Dear colleague,

Your via-filling bath is fed with polyethylene glycol (PEG) of one chain length, chains break at random places, and the bleed carries long and short pieces away together. The steady state of this model has a closed form. I derive it twice, first from a balance over lengths and then from the history of single chains.

SETTING AND CONVENTIONS

The bath has constant volume V and is well mixed. Fresh solution enters at volume flow B and bath solution leaves at the same flow B, so every dissolved piece leaves with probability d = B/V per unit time. The feed contains chains of length L at concentration n₀. Feeding therefore adds d n₀ chains per unit bath volume and unit time.

I measure length by the molar mass of the backbone and leave out the mass of the end groups. A cut then conserves total length, and your PEG has L = 20000 g/mol. Length is treated as a continuous variable.

Scission has the rate k per unit length: a short element dx of any chain is cut with probability k dx per unit time. A chain of length x thus breaks at the total rate kx, and the cut is equally likely anywhere along it.

Let N be the concentration of intact chains, still of length L. Let n(x) dx be the concentration of fragments with lengths between x and x + dx, where 0 < x < L. The claim is

N = d n₀/(d + kL),

n(x) = 2k d n₀ (d + kL)/(d + kx)³,

Lₙ = L/(1 + kL/d),

where Lₙ is the number-average length of all chains, intact ones included.

FIRST DERIVATION: A BALANCE OVER LENGTHS

Intact chains come from the feed alone. They are lost to the bleed at rate d and to scission at rate kL. In the steady state gain equals loss:

d n₀ = (d + kL) N.

This gives N = d n₀/(d + kL).

Now take fragments of length x. They are lost to the bleed and to further scission, at the rate (d + kx) n(x) per unit length interval.

They are gained from every longer chain. A chain of length y > x yields a piece with length between x and x + dx when it is cut at distance x from its left end or at distance x from its right end. Each of these places has width dx, so such pieces form at the rate 2k dx per longer chain. For y = 2x the two places coincide, but a cut there makes two pieces of length x, so the rate of pieces is again 2k dx.

The longer chains are the intact ones and the longer fragments. Their total concentration is

G(x) = N + ∫ from x to L of n(y) dy.

The balance for fragments is therefore

(d + kx) n(x) = 2k G(x).

Differentiating the definition of G gives dG/dx = −n(x), and the balance becomes a first-order differential equation:

(d + kx) dG/dx + 2k G = 0.

Multiply it by (d + kx). The left side is then the derivative of a product:

d/dx [(d + kx)² G(x)] = (d + kx)² dG/dx + 2k (d + kx) G = 0.

So (d + kx)² G(x) does not depend on x. As x approaches L from below, the integral in G vanishes and G approaches N. This fixes the constant:

(d + kx)² G(x) = (d + kL)² N = d n₀ (d + kL).

Hence

G(x) = d n₀ (d + kL)/(d + kx)².

The fragment density follows from n = −dG/dx:

n(x) = 2k d n₀ (d + kL)/(d + kx)³.

For the average we need the number of chains and their total length, both per unit volume. The number is

G(0) = n₀ (d + kL)/d = n₀ (1 + kL/d).

The total length is the integral of G(x) from 0 to L, because a chain of length y is counted in G(x) for every x below y and so contributes y to the integral. This gives

∫ from 0 to L of G(x) dx = d n₀ (d + kL) (1/k) [1/d − 1/(d + kL)] = n₀ L.

The bath thus holds the same total length per volume as the feed. Dividing n₀ L by G(0) gives Lₙ = L/(1 + kL/d).

SECOND DERIVATION: THE HISTORY OF ONE CHAIN

Follow a chain that entered the bath a time t ago, and leave the bleed aside for a moment. Cuts fall independently on all elements of the chain. By age t the number of cuts in a stretch of length ℓ has a Poisson distribution with mean ktℓ. The stretch is uncut with probability exp(−ktℓ), and a short element ds contains a cut with probability kt ds.

The chain is intact with probability exp(−ktL). A fragment with length between x and x + dx can arise in three ways.

(a) It contains the original left end. Then the first stretch of length x is uncut and the next element dx contains a cut. The probability is kt exp(−ktx) dx.

(b) It contains the original right end. By symmetry the probability is the same.

(c) It contains neither end. Then there is a cut in an element ds at position s, an uncut stretch of length x after it, and a cut in the element dx that follows. The probability is (kt)² exp(−ktx) ds dx. The position s runs from 0 to L − x, which gives (kt)² (L − x) exp(−ktx) dx.

The expected number of fragments per unit length interval, from one chain of age t, is the sum:

f(x, t) = exp(−ktx) [2kt + (kt)² (L − x)].

Now restore the bleed. Mark the stretch of the original chain that is to become a given fragment. At every moment some piece contains this whole stretch, as long as the stretch is uncut. That piece leaves the bath at rate d, whatever its length. The marked stretch is therefore still in the bath at age t with probability exp(−dt), independently of the cuts. The cuts that free its two ends act on the very piece that contains it, so the fate of parts already separated does not matter. The expected number of fragments still present is exp(−dt) f(x, t).

The chains that entered between t and t + dt ago number d n₀ dt per unit bath volume. Adding all ages gives, for the intact chains,

N = ∫ from 0 to ∞ of d n₀ exp(−dt) exp(−ktL) dt = d n₀/(d + kL).

For the fragments it gives

n(x) = ∫ from 0 to ∞ of d n₀ exp(−dt) f(x, t) dt.

Write a = d + kx. The two integrals needed are

∫ from 0 to ∞ of t exp(−at) dt = 1/a²,

∫ from 0 to ∞ of t² exp(−at) dt = 2/a³.

With them,

n(x) = d n₀ [2k/a² + 2k² (L − x)/a³] = 2k d n₀ [a + k(L − x)]/a³.

The bracket is d + kx + kL − kx = d + kL, so

n(x) = 2k d n₀ (d + kL)/(d + kx)³,

as before.

The average also follows without integrating over x. A chain of age t has ktL cuts on average and hence 1 + ktL pieces, each still present with probability exp(−dt). The number of chains per volume is

∫ from 0 to ∞ of d n₀ exp(−dt) (1 + ktL) dt = n₀ (1 + kL/d).

Each element of the original length is also still present with probability exp(−dt). The total length per volume is

∫ from 0 to ∞ of d n₀ L exp(−dt) dt = n₀ L.

The ratio is again Lₙ = L/(1 + kL/d).

WHAT THIS GIVES FOR YOUR BATH

One dimensionless number, κ = kL/d, sets the shape of the distribution. It is the mean number of cuts that a fed chain would suffer in the mean residence time 1/d.

Take a bath of 0.2 m³ with a bleed of 0.5 cm³/s and a feed that contains 200 g/m³ of PEG. For the scission rate I use an assumed value, k = 3 × 10⁻¹⁰ mol/(g s). The results below are therefore those of the model and not measured properties of PEG.

Dilution rate d: 2.50 × 10⁻⁶ s⁻¹
Scission rate of an intact chain, kL: 6.00 × 10⁻⁶ s⁻¹
Ratio κ: 2.40
Feed concentration n₀: 0.0100 mol/m³
Intact chains N: 0.00294 mol/m³
All chains G(0): 0.0340 mol/m³
Number-average length Lₙ: 5880 g/mol

The intact chains carry the fraction N L/(n₀ L) = 1/(1 + κ) of the dissolved PEG mass, here 29.4 percent. The number fraction of chains longer than x is G(x)/G(0) = 1/(1 + kx/d)² for x < L. For x = L/2 it is 20.7 percent.

The figure compares G(x) at the bleed flow of the example, 0.5 cm³/s, with G(x) at half and at twice that flow; the volume of 0.2 m³, the feed with 200 g/m³ of PEG of length L = 20000 g/mol and the assumed k = 3 × 10⁻¹⁰ mol/(g s) are held fixed. A slower bleed raises the curve at x = 0, where G counts all chains, and lowers its end at x = L, where G approaches the concentration N of intact chains. The area under each curve is the same, n₀ L.

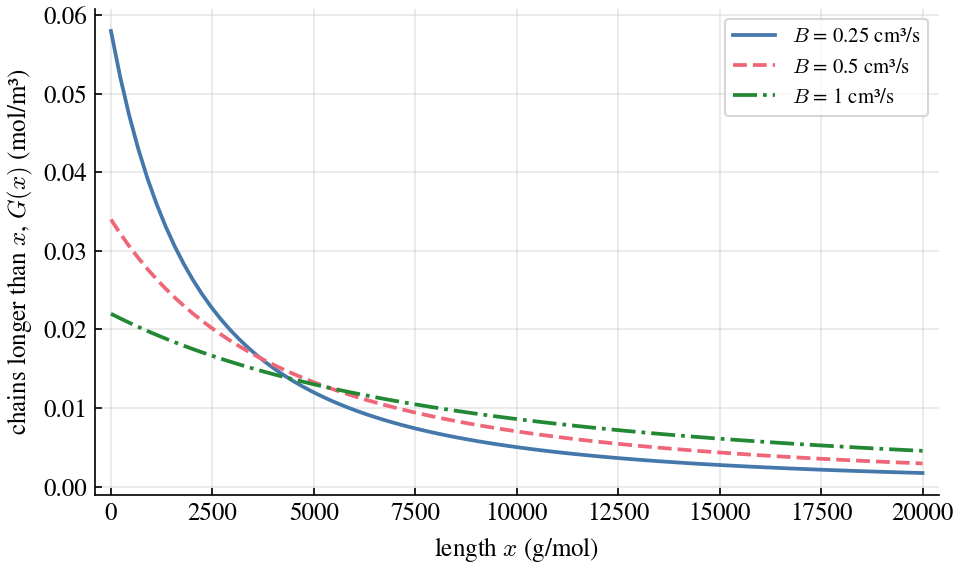

If you measure a weight average, you need the sum of squared lengths divided by the sum of lengths. A chain of length y contributes y² to the integral of 2x G(x), so the weight-average length is

W = (1/(n₀ L)) ∫ from 0 to L of 2x G(x) dx = (2L/κ²) [(1 + κ) ln(1 + κ) − κ].

In the model bath W is 1.22 × 10⁴ g/mol, which is larger than Lₙ.

The number average also offers a way to determine k. Taking the reciprocal of Lₙ gives

1/Lₙ = 1/L + k V/B.

Measure Lₙ in the steady state at several bleed flows, with k unchanged, and plot 1/Lₙ against V/B. The model predicts a straight line with slope k and intercept 1/L. Doubling the bleed in the example raises Lₙ to 9090 g/mol.

WHAT EACH ROUTE ASSUMES

Both routes share these premises. The bath is well mixed, its volume is constant, and the feed has a single chain length. The rate k is the same for every element of every chain. Both pieces of a broken chain stay dissolved, pieces do not rejoin, and the bleed is the only way out. Length is continuous, and the concentrations are mean values.

The first route assumes in addition that the steady state has been reached, since it sets gain equal to loss. It needs the loss and breakage rates of a chain to depend on its present length alone, and it never asks how old a chain is. For this reason it can be extended to a removal rate r(x) > 0 that depends on length. With the supply d n₀ unchanged, the balance becomes [r(x) + kx] n(x) = 2k G(x), and its solution is

G(x) = N exp( ∫ from x to L of 2k dy/[r(y) + ky] ), with N = d n₀/[r(L) + kL].

The second route assumes that cuts at different places of a chain are independent, and that feed, bleed and k have been constant throughout the past that the age integral covers. It also needs the same removal rate for pieces of every length. Otherwise the survival of a marked stretch would depend on when its neighbours were cut off, and the factor exp(−dt) would not separate from f(x, t).

In return, the second route does not presuppose a steady state. If the bath starts without polymer and has been fed for a time T, the age integrals end at T. The intact chains then have the concentration

N(T) = N [1 − exp(−(d + kL)T)],

which tends to the steady value N. A chain of length y that was in the bath at the start leaves on average exp(−dT) (1 + kyT) pieces after the time T. This tends to zero, so the steady distribution does not depend on the initial filling.